Read this pair of panels from left to right: the first gives a length, the second tells you what that length costs in millivolts. The calculation is a one-mode electrostatic model of a bulk transistor. A 2.4 nm insulator (thickness $t_i$, relative permittivity $\epsilon_i$) lies on a depleted layer of depth $t_s$ in a made-up semiconductor with $\epsilon_r = 19.9$. The dark blue insulator is close to aluminium oxide.

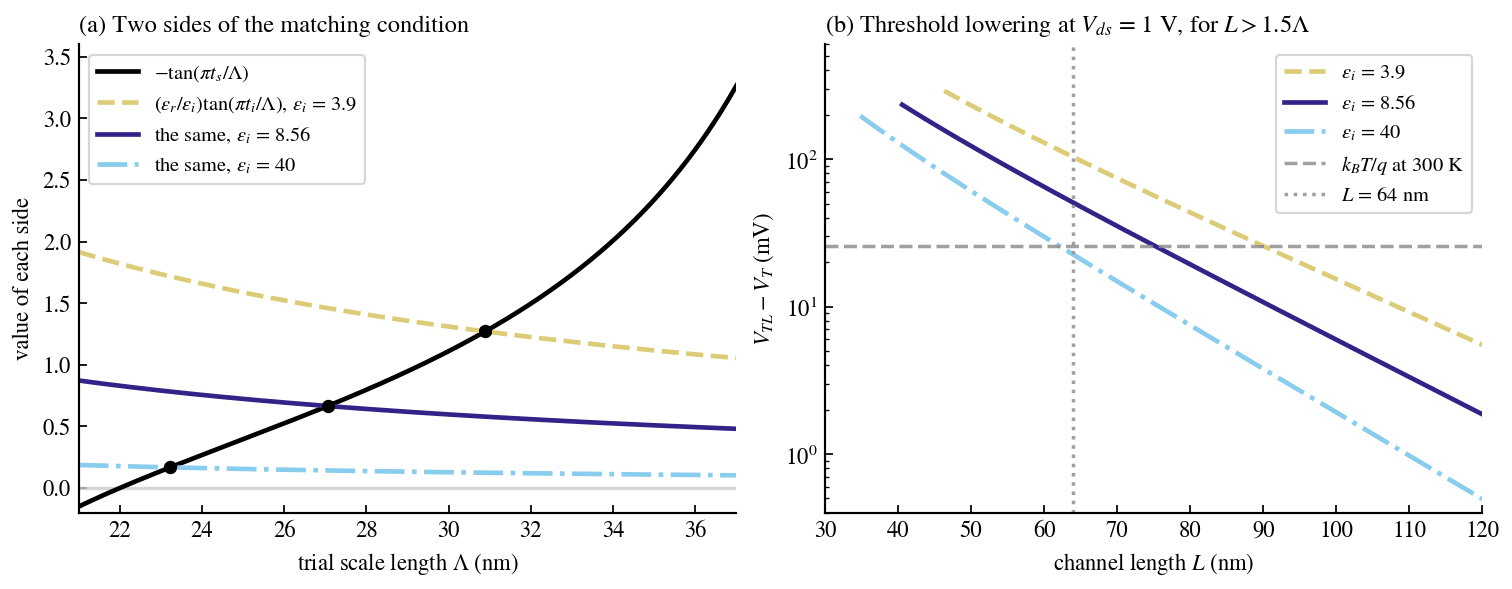

**1. Read the scale length at the dots.** In (a), only a crossing with the black curve is a solution. Its horizontal position is $\Lambda$, which sets how far the source and drain potentials reach into the channel. Note the three values.

**2. Find the floor.** Raising $\epsilon_i$ presses the coloured curve towards zero, so the dot slides down to the point where the black curve meets the grey line. There $\Lambda = t_s$. Read off that depth: the light blue dot is only about 1 nm above it. With both thicknesses fixed, more permittivity has almost nothing left to shorten.

**3. Put a unit on the millivolts.** Panel (b) shows how far the threshold $V_T$ lies below its long-channel value $V_{TL}$, at drain voltage $V_{ds} = 1$ V. The grey dashed line is the thermal voltage, about 26 mV. A threshold shift of that size changes the subthreshold current by at most a factor $e$, so it is a sensible border between large and modest.

Find where each coloured curve crosses this line, and divide that channel length $L$ by the $\Lambda$ from step 1. All three ratios fall between 2.6 and 3. Three insulators, with borders spread over nearly 30 nm, thus share one rule of thumb: the shift drops below the thermal voltage at a little under $3\Lambda$.

**4. Separate ratios from differences.** The barrier sits where the source and drain tails balance, so for long channels the shift falls as $e^{-\pi L/(2\Lambda)}$. A smaller $\Lambda$ means a steeper line, and the curves fan out to the right. On a logarithmic axis, that gap is a ratio:

| $L$ | yellow / light blue | yellow − light blue |
|---|---|---|
| 50 nm | about 4 | about 170 mV |
| 120 nm | about 11 | about 5 mV |

The insulator matters most in millivolts where the curves lie closest together on the page.

**5. Price the next improvement.** At the dotted line, $L = 64$ nm, taking $\Lambda$ from the light blue dot to the floor multiplies the shift by roughly

$$\exp\left[-\frac{\pi \cdot 64}{2}\left(\frac{1}{22}-\frac{1}{23.2}\right)\right] \approx 0.79.$$

That removes about 5 mV, a fifth of the thermal voltage. Going from yellow to dark blue at the same length removes about ten times as much.

The curves begin at $L = 1.5\Lambda$; in shorter channels, higher modes count and this one-mode reading no longer holds.

Run time: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
